# Bridging time of a dendrite that shortens its own gap

Two parallel traces are separated by a gap $L$ filled with an ion-conducting film. A metal dendrite grows straight across from the cathode trace. Its tip is at distance $x(t)$ from the cathode, with $x(0)=0$, and $g=L-x$ is the remaining gap. The voltage $V>0$ is the anode potential minus the cathode potential. Four premises hold unless a comment changes one of them: $V$ is constant, the whole dendrite is at cathode potential, all of $V$ drops across the remaining film, and the coefficient $b>0$ is constant.

The lines under comment are

$$\text{(A)}\quad \frac{dx}{dt}=\frac{bV}{L-x},\qquad \text{(B)}\quad T=\frac{L^2}{2bV},\qquad \text{(C)}\quad x(T/2)=\left(1-\frac{1}{\sqrt2}\right)L .$$

Here $T$ is the bridging time, at which $x=L$.

## Comment 1, at line (A): what "mean field" means

**Problem.** Show that the mean field between tip and anode is $V/g$ whatever the field profile. Then take the profile

$$E(y)=\frac{V\,r\,(g+r)}{g\,(y+r)^2},$$

where $y$ is the distance ahead of the tip and $r$ is a tip radius. Compare the field at the tip with the mean.

**Solution.** Let $\varphi(y)$ be the potential on the straight line from tip to anode, and let $E=d\varphi/dy$ count the field as positive when it points from anode to tip. Then

$$\bar E=\frac1g\int_0^g \frac{d\varphi}{dy}\,dy=\frac{\varphi(g)-\varphi(0)}{g}=\frac{V}{g}.$$

Only the end values enter. The dendrite is at cathode potential, so their difference is $V$. This is where the moving tip enters the law: the same voltage is divided by a shrinking length.

The given profile satisfies the same condition, since

$$\int_0^g E\,dy=\frac{V r(g+r)}{g}\left(\frac1r-\frac1{g+r}\right)=V .$$

At the tip it has the value

$$E(0)=\frac{V(g+r)}{g\,r}=\frac Vg+\frac Vr .$$

The tip field therefore exceeds the mean field by $V/r$. If the speed were a constant $\mu$ times the tip field, line (A) would need $b=\mu(1+g/r)$, which changes during growth when $r$ is fixed. A constant $b$ is thus a premise about speed divided by *mean* field. It is not the same premise as a constant ratio of speed to local field.

## Comment 2, at line (B): the square of the gap falls evenly

**Problem.** Integrate line (A) and find the bridging time. Find also the time still needed when the remaining gap is $g$.

**Solution.** Since $g=L-x$, the gap obeys $dg/dt=-bV/g$. Multiplication by $2g$ gives

$$\frac{d(g^2)}{dt}=-2bV .$$

The right side is constant, so $g^2$ is linear in time:

$$g^2=L^2-2bVt .$$

Bridging means $g=0$, which gives $T=L^2/(2bV)$. The factor 2 is the one from differentiating $g^2$.

The same law started at a gap $g$ gives the time still needed,

$$T-t=\frac{g^2}{2bV}=T\left(\frac gL\right)^2 .$$

A stub that already covers a fraction $f_0$ of the gap at the start therefore multiplies the bridging time by $(1-f_0)^2$.

The units confirm the form. With $b$ in $\mathrm{m^2/(V\,s)}$, the product $bV$ is in $\mathrm{m^2/s}$, and $L^2/(bV)$ is a time. The two powers of $L$ have separate origins: one is the distance to be covered, the other is the length over which the voltage is spread.

## Comment 3, at line (B): a finite time in spite of an infinite speed

**Problem.** Line (A) makes the speed grow without bound as $g\to0$. Replace it by a law with a ceiling,

$$\frac{dx}{dt}=\min\left(\frac{bV}{g},\,v_m\right),$$

and find how the bridging time changes. Assume that the ceiling is reached inside the gap.

**Solution.** By Comment 2, the last stretch of length $g$ takes the time $g^2/(2bV)$ under line (A). This tends to zero with $g$, so the infinite speed at contact leaves $T$ finite.

The ceiling takes over when $bV/g=v_m$, that is, at the gap

$$g_m=\frac{bV}{v_m}\le L .$$

From $L$ down to $g_m$ the old law holds and takes $(L^2-g_m^2)/(2bV)$. The rest is covered at constant speed in the time

$$\frac{g_m}{v_m}=\frac{g_m^2}{bV}.$$

The sum is

$$T_m=\frac{L^2+g_m^2}{2bV}=T\left[1+\left(\frac{g_m}{L}\right)^2\right].$$

The correction is quadratic in $g_m/L$. In the limiting case $g_m=L$ the tip moves at $v_m$ from the start, and the formula gives $2T=L/v_m$, as it must.

## Comment 4, at line (C): the clock and the ruler disagree

**Problem.** Write the crossed fraction $f=x/L$ as a function of $t/T$. Find the fraction crossed at half of the bridging time, and the time at which half of the gap is crossed.

**Solution.** Division of $g^2=L^2-2bVt$ by $L^2$ gives

$$(1-f)^2=1-\frac tT .$$

There are two roots, $f=1\pm\sqrt{1-t/T}$. Before bridging, the upper sign gives $f>1$, a tip beyond the anode. The lower sign also satisfies $f=0$ at $t=0$, so

$$f=1-\sqrt{1-\frac tT},\qquad \frac tT=f(2-f).$$

At $t=T/2$ the first form gives

$$f=1-\frac1{\sqrt2},$$

which is 29.3% of the gap. The remaining 70.7% is crossed in the second half of the time.

The second form answers the reverse question. For $f=1/2$ it gives $t/T=3/4$, so the second half of the gap takes one quarter of the time.

Neither fraction contains $b$, $V$ or $L$. Those three set the length of the clock scale and of the ruler, while the curve that links the two scales is fixed by the form of line (A).

## Comment 5, at line (B): which average speed gives the right time

**Problem.** An estimate with the initial speed $v_0=bV/L$ gives the time $L/v_0$. Compare it with $T$. Then decide which average of the speed over the path reproduces $T$.

**Solution.** The initial speed gives

$$\frac{L}{v_0}=\frac{L^2}{bV}=2T .$$

Freezing the field at its starting value thus doubles the time.

The exact time is a sum of the times $dx/v$ for the path elements, so it contains the path average of $1/v$:

$$T=\int_0^L\frac{dx}{v}=\int_0^L\frac{L-x}{bV}\,dx .$$

The integrand is linear in $x$. Its average is therefore its value at the middle of the gap, and

$$T=\frac{L}{v(L/2)},\qquad v(L/2)=\frac{2bV}{L}=2v_0 .$$

This is the harmonic mean of the speed over the path. The arithmetic mean over the path does not work. Up to a remaining gap $\delta$, the integral of the speed is

$$\int_0^{L-\delta}\frac{bV}{L-x}\,dx=bV\ln\frac L\delta ,$$

which grows without bound as $\delta\to0$. A time computed from that mean would tend to zero. The reason is the weighting: an average over the path gives the fast last stretch its full share of length, although it occupies little of the time.

## Comment 6, at the letter V: bias that varies and voltage that is lost

**Problem.** (a) Let $V(t)\ge0$ vary in time, with a dendrite that keeps its length while $V=0$. Find the condition for bridging, and apply it to a ramp $V=kt$. (b) Let $V$ be constant again, and let a constant part $V_e<V$ drop at the electrode surfaces. Find the bridging time.

**Solution.** (a) The step $d(g^2)/dt=-2bV$ did not need a constant $V$. Integration gives

$$g^2=L^2-2b\int_0^t V\,dt' ,$$

and the dendrite bridges when

$$\int_0^T V\,dt'=\frac{L^2}{2b}.$$

What counts is the accumulated product of voltage and time. Pauses at zero bias add their own length to the clock time and nothing to the integral. Line (C) becomes a statement about this integral: when half of it has accumulated, the crossed fraction is $1-1/\sqrt2$.

For the ramp the integral is $kT^2/2$, so $T=L/\sqrt{bk}$ and

$$g=L\sqrt{1-\left(\frac tT\right)^2}.$$

At half of the *time* one quarter of the integral has accumulated, and the crossed fraction is $1-\sqrt3/2$, or 13.4%. The half-time value in line (C) thus belongs to constant bias.

(b) The voltage across the remaining film is now $V-V_e$, and this replaces $V$ in every step:

$$T=\frac{L^2}{2b(V-V_e)} .$$

The half-time fraction keeps its value, because the voltage cancels from it. The scaling with applied voltage changes: $T$ is now inversely proportional to $V-V_e$ instead of $V$.

## Comment 7, behind line (C): forecasts made from one look

**Problem.** At time $t$ the tip has crossed the fraction $f$, with $0<f<1$. Compare the true remaining time with two forecasts: one uses the present speed, the other the mean speed so far. Then give a forecast that needs no value of $b$.

**Solution.** The true remaining time is $g^2/(2bV)$. At the present speed the remaining gap would take

$$\frac{g}{bV/g}=\frac{g^2}{bV}=2(T-t).$$

This forecast is too long by the factor 2 at every moment before bridging.

The mean speed so far is $fL/t$, and it predicts the remaining time $t(1-f)/f$. With $t=Tf(2-f)$ this becomes $T(2-f)(1-f)$. The true value is $T(1-f)^2$, so the forecast is too long by the factor

$$\frac{2-f}{1-f}=1+\frac1{1-f}.$$

The factor starts near 2 for small $f$ and increases as the tip advances. Both forecasts err on the dangerous side, because they promise more time than is left.

The two forecast curves separate as the tip advances, with the one from the mean speed so far on top, and both stay above the true remaining time until all three reach zero at bridging. The plot shows these times in units of $T$ against the crossed fraction $f$, for constant $V$ and $b$.

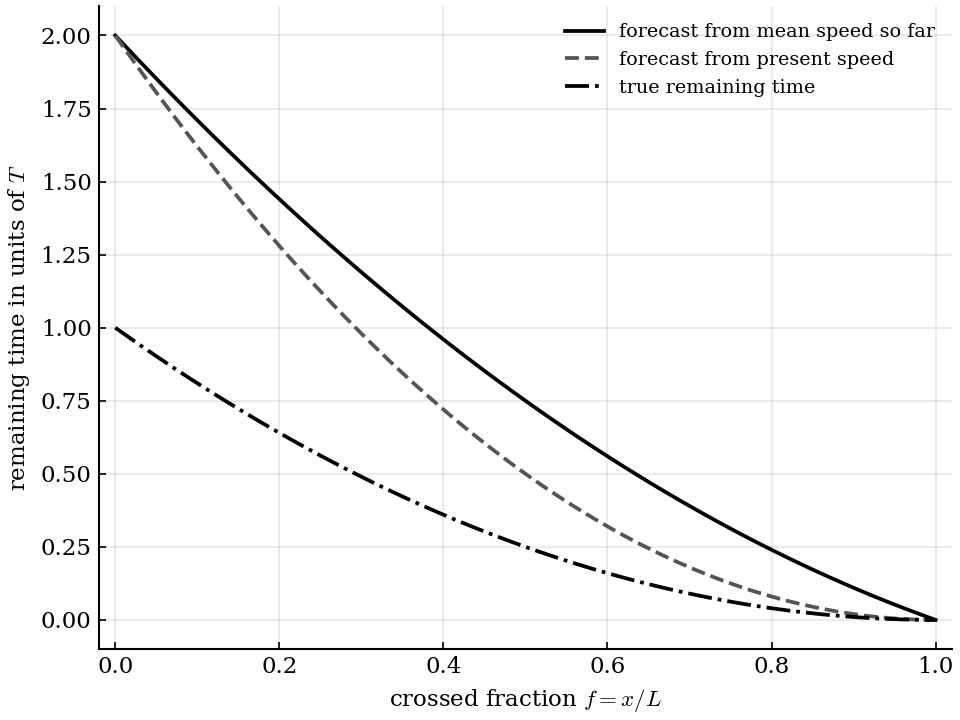

The correct forecast follows from $t/T=f(2-f)$:

$$T=\frac{t}{f(2-f)},\qquad T-t=t\,\frac{(1-f)^2}{f(2-f)} .$$

It uses one position and one time. The coefficient then follows from line (B) as $b=L^2/(2VT)$.

## Comment 8: copper traces with flux residue

**Problem.** Two copper traces lie 100 µm apart at 12 V, with flux residue as the film between them. In a made-up inspection, the dendrite has crossed 20 µm after 4.0 h. Find the bridging time, the coefficient $b$ and the position at half time. Compare the two forecasts of Comment 7. Then test the result against an assumed speed ceiling of 100 nm/s and an assumed electrode drop of 2 V.

**Solution.** The crossed fraction is $f=$ 0.200. Comment 7 gives

$$T=\frac{t}{f(2-f)},$$

which is 11.1 h. From the inspection on, 7.11 h remain. The present speed would promise 14.2 h, and the mean speed so far would promise 16 h.

With all of the voltage across the film, line (B) gives $b=$ 1.04 × 10⁻¹⁰ cm²/(V s). This value belongs to the model with the made-up reading. The course of growth is then as follows.

| $t/T$ | time (h) | tip position (µm) | mean field (V/µm) | tip speed (nm/s) |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.120 | 1.25 |
| 1/4 | 2.78 | 13.4 | 0.139 | 1.44 |
| 1/2 | 5.56 | 29.3 | 0.170 | 1.77 |
| 3/4 | 8.33 | 50 | 0.240 | 2.50 |

At half of the bridging time the tip is 29.3 µm from the cathode. This position follows from the gap alone and would be the same for any other reading.

**The ceiling.** The assumed limit takes over at the remaining gap $g_m=bV/v_m$, which is 1.25 µm. The inspection took place at a larger gap, so the inferred $b$ is unaffected. By Comment 3 the bridging time increases by the fraction $(g_m/L)^2$, or 1.56 × 10⁻⁴. That is 6.25 s.

**The electrode drop.** The reading fixes the product $b(V-V_e)$, since

$$b(V-V_e)=\frac{L^2}{2T}$$

and $T$ came from $t$ and $f$ alone. The bridging time at 12 V is therefore unchanged by $V_e$, while the inferred $b$ rises to 1.25 × 10⁻¹⁰ cm²/(V s).

The drop shows itself when the result is carried over to another voltage. For a fresh gap of the same width at 6 V, the model without a drop gives $TV/V'$, where $V'$ is the new voltage. This is 22.2 h. With the assumed drop the time is

$$T\,\frac{V-V_e}{V'-V_e},$$

or 27.8 h. One reading at one voltage thus determines the bridging time at that voltage, and a second voltage is needed to separate $b$ from $V_e$.